# How many tag bits should the first segment of a selectively precharged matchline have?

**Question**

I am working on a translation buffer whose entries each hold a 20-bit page tag. The matchline of an entry is cut in two. The first segment carries $k$ bits and is precharged for every search. The second carries the remaining bits and is precharged only if the first segment reports a match.

With a small $k$ the second segment is woken too often. With a large $k$ the first segment itself is expensive. How do I find the $k$ with the lowest mean energy, and what do I do if the formula gives a fraction? You may treat the tag bits as random.

---

**Answer**

Use $k=4$. The chain of problems below derives the condition for the optimum, turns it into a rule for whole bits, and applies it to your tag.

The premises are these:

- The tag has $W$ bits, and each bit adds the same capacitance $c$ to its segment.
- A precharged segment stays high if all its bits match. One mismatching bit pulls it to ground.
- No pull-down path conducts during precharge, and each precharge runs from ground to the full supply voltage $V$.
- Both segments are reset to ground after every search.
- Each search bit equals the stored bit with probability $1/2$, independently of the other bits.
- The energy counted is what the matchline precharge draws from the supply. Searchlines, sensing and control are outside the count.

## Problem 1: The price of one precharge

A segment of $n$ bits is charged from ground to $V$. How much energy does the supply deliver, and does the outcome of the comparison change it?

**Solution.** The segment has capacitance $C=nc$. The supply delivers the current $i(t)$ at constant voltage $V$, so

$$
E_\text{pre}=\int_0^\infty V\,i\,dt = V\,Q = V\,(CV)= n\,cV^2 .
$$

Only the transferred charge $Q$ enters, so the resistance of the precharge switch drops out. For a constant resistance $R$, for instance, $i=(V/R)\,e^{-t/RC}$, and the integral is again $CV^2$.

After a mismatch the segment is discharged by a cell. After a match it is discharged by the reset. Neither discharge takes energy from the supply, and both leave the segment at ground for the next search. Each precharge therefore costs $n\,cV^2$ whatever the comparison yields.

This lets us measure energy in units of $cV^2$, which amounts to counting precharged bits.

## Problem 2: The mean energy of a search

How often does the first segment match, and what is the mean energy per search of one entry?

**Solution.** The first segment matches if all $k$ of its bits agree. The bits are independent, so

$$
P_k=\left(\tfrac12\right)^k=2^{-k}.
$$

The complement gives the same answer. Number the bits of the segment from 1 to $k$. The lowest-numbered mismatch sits at bit $j$ with probability $2^{-j}$: the $j-1$ bits before it agree and bit $j$ does not. The probability of some mismatch is then

$$
\sum_{j=1}^{k}2^{-j}=1-2^{-k}.
$$

The first segment is precharged in every search and costs $k$ units. The second costs $W-k$ units, but only in the fraction $2^{-k}$ of searches. The mean energy in units of $cV^2$ is

$$
\boxed{\,f(k)=k+(W-k)\,2^{-k}\,}
$$

At both ends, $f(0)=f(W)=W$. These are the two ways of having no useful split: an empty first segment that lets every search through, or a first segment that holds the whole tag.

## Problem 3: The condition for the minimum

Treat $k$ as a continuous variable on $0\le k\le W$. Where is $f$ least, and is there just one such point?

**Solution.** Since $\dfrac{d}{dk}2^{-k}=-2^{-k}\ln 2$, the product rule gives

$$
f'(k)=1-2^{-k}-(W-k)\,2^{-k}\ln2
=1-2^{-k}\bigl[1+(W-k)\ln 2\bigr].
$$

The three terms in the middle expression have a direct reading. One more bit in the first segment costs 1 unit there, removes one bit from the second segment, and makes the second segment's precharge rarer.

Setting $f'(k)=0$ and multiplying by $2^k$ yields

$$
\boxed{\,2^{k}=1+(W-k)\ln 2\,}
$$

To see that this is a minimum, differentiate once more:

$$
f''(k)=2^{-k}\ln2\,\bigl[2+(W-k)\ln2\bigr]>0\qquad(0\le k\le W).
$$

So $f'$ rises throughout the interval. It starts at $f'(0)=-W\ln2<0$ and ends at $f'(W)=1-2^{-W}>0$. It crosses zero once, and that crossing, $k^*$, is the single minimum.

$k$ runs from an empty first segment to the whole tag in the plot, which shows the mean energy $f(k)$ and the shares of the two segments for a tag length held at $W=$ 20 bits. The second segment's share falls steeply at small $k$ while the first segment's rises steadily. Their sum therefore drops quickly to its minimum at $k^*$ and climbs back more gradually to $W$.

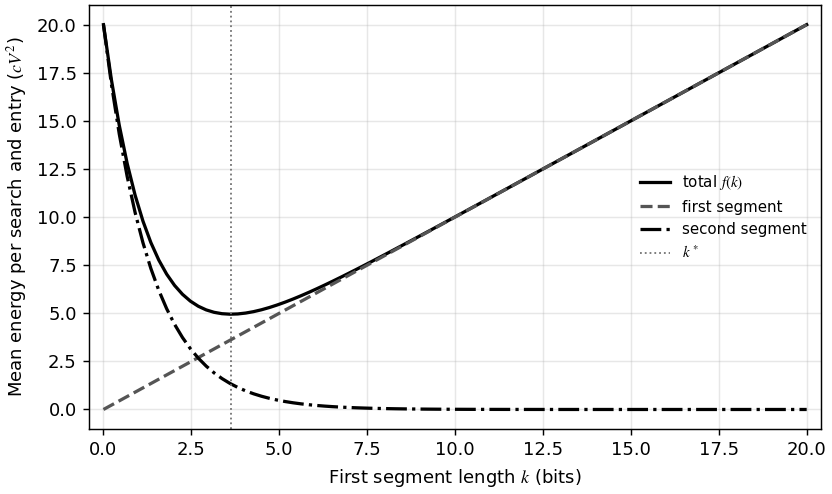

## Problem 4: Solving the condition

The unknown $k$ stands both in an exponent and outside it. Find $k^*$ in closed form, and find the energy at the minimum.

**Solution.** Name the right-hand side $y=1+(W-k)\ln2$. Then $k\ln 2=W\ln2+1-y$, and the condition $2^k=y$ becomes

$$
e^{\,W\ln 2+1-y}=y
\quad\Longrightarrow\quad
y\,e^{y}=e\,2^{W}.
$$

Let $\Lambda(z)$ be the Lambert function, meaning the positive solution of $\Lambda e^{\Lambda}=z$ for $z>0$. Then $y=\Lambda(e\,2^W)$, and because $y=2^{k}$,

$$
k^*=\log_2\Lambda\!\left(e\,2^{W}\right).
$$

For the energy, the condition supplies $W-k^*=(2^{k^*}-1)/\ln2$. Inserting this in $f$ gives

$$
f(k^*)=k^*+\frac{1-2^{-k^*}}{\ln 2}.
$$

The second term is the mean cost of the second segment. It stays below $1/\ln2$, or 1.44 bits' worth of energy, for every tag length $W$. 

## Problem 5: Whole bits

A segment holds a whole number of bits. Which integer $k$ is best, and is it safe to round $k^*$ to the nearest integer?

**Solution.** Compare neighbouring integers directly:

$$
\begin{aligned}
f(k+1)-f(k)&=1+(W-k-1)\,2^{-(k+1)}-(W-k)\,2^{-k}\\
&=1+\bigl[(W-k-1)-2(W-k)\bigr]2^{-(k+1)}\\
&=1-(W-k+1)\,2^{-(k+1)} .
\end{aligned}
$$

Moving one more bit into the first segment saves energy exactly when

$$
\boxed{\,2^{k+1}<W-k+1\,}
$$

As $k$ grows, the left side rises and the right side falls. Once the inequality fails, it fails for all larger $k$. So start at $k=0$, add bits while the inequality holds, and stop at the first $k$ where it does not. If the two sides are equal there, $k$ and $k+1$ tie.

Rounding is not safe. Because $f$ falls up to $k^*$ and rises beyond it, the best integer is one of the two neighbours of $k^*$, but it need not be the nearer one. Take a tag of 69 bits. Problem 4 gives $k^*=$ 5.492, which rounds to 5. Yet $f(5)=$ 7.000 and $f(6)=$ 6.984, so 6 bits are better. The integer inequality gets this right: at $k=5$ it compares 64 with 65 and says to add the sixth bit.

## Problem 6: Your 20-bit page tag

Find the best first segment for $W=$ 20. Then find the mean precharge energy per search of a model buffer with an assumed 64 entries, an assumed matchline capacitance of 1 fF per bit and an assumed supply of 0.8 V.

**Solution.** The continuous condition gives

$$
k^*=\log_2\Lambda\!\left(e\,2^{W}\right),
$$

which is 3.626 for this tag, with $f(k^*)=$ 4.952. The candidates are therefore 3 and 4 bits.

The integer rule decides between them:

- At $k=3$ it compares $2^{4}=$ 16 with $W-k+1=$ 18. The left side is smaller, so add the fourth bit.
- At $k=4$ it compares $2^{5}=$ 32 with $W-k+1=$ 17. The left side is larger, so stop.

Evaluating $f$ around the optimum shows the trade:

| First segment $k$ | Second segment $W-k$ | Mean cost of second segment | Total $f(k)$ |
|---:|---:|---:|---:|
| 1 | 19 | 9.500 | 10.500 |
| 2 | 18 | 4.500 | 6.500 |
| 3 | 17 | 2.125 | 5.125 |
| **4** | 16 | 1.000 | **5.000** |
| 5 | 15 | 0.469 | 5.469 |
| 6 | 14 | 0.219 | 6.219 |

The costs are in units of $cV^2$ per entry and search. Choosing 3 bits instead of 4 raises the mean energy by 2.5 percent, and choosing 5 raises it by 9.4 percent.

For the whole buffer, the mean energies of the entries add, because the mean of a sum is the sum of the means. This holds even if the outcomes in different entries are correlated. With $M$ entries,

$$
\bar E=M\,cV^2 f(k).
$$

The model buffer draws 205 fJ per search with the split after 4 bits. An undivided matchline under the same premises has $f=W$ and draws 819 fJ. The ratio of the two is 0.25, and it depends on neither the assumed capacitance, nor the supply, nor the number of entries.

**So put 4 bits in the first segment and 16 in the second.** Under the random-bit premise any 4 of the tag bits serve equally well, since the match probability $2^{-k}$ depends on how many bits are tested and not on which ones.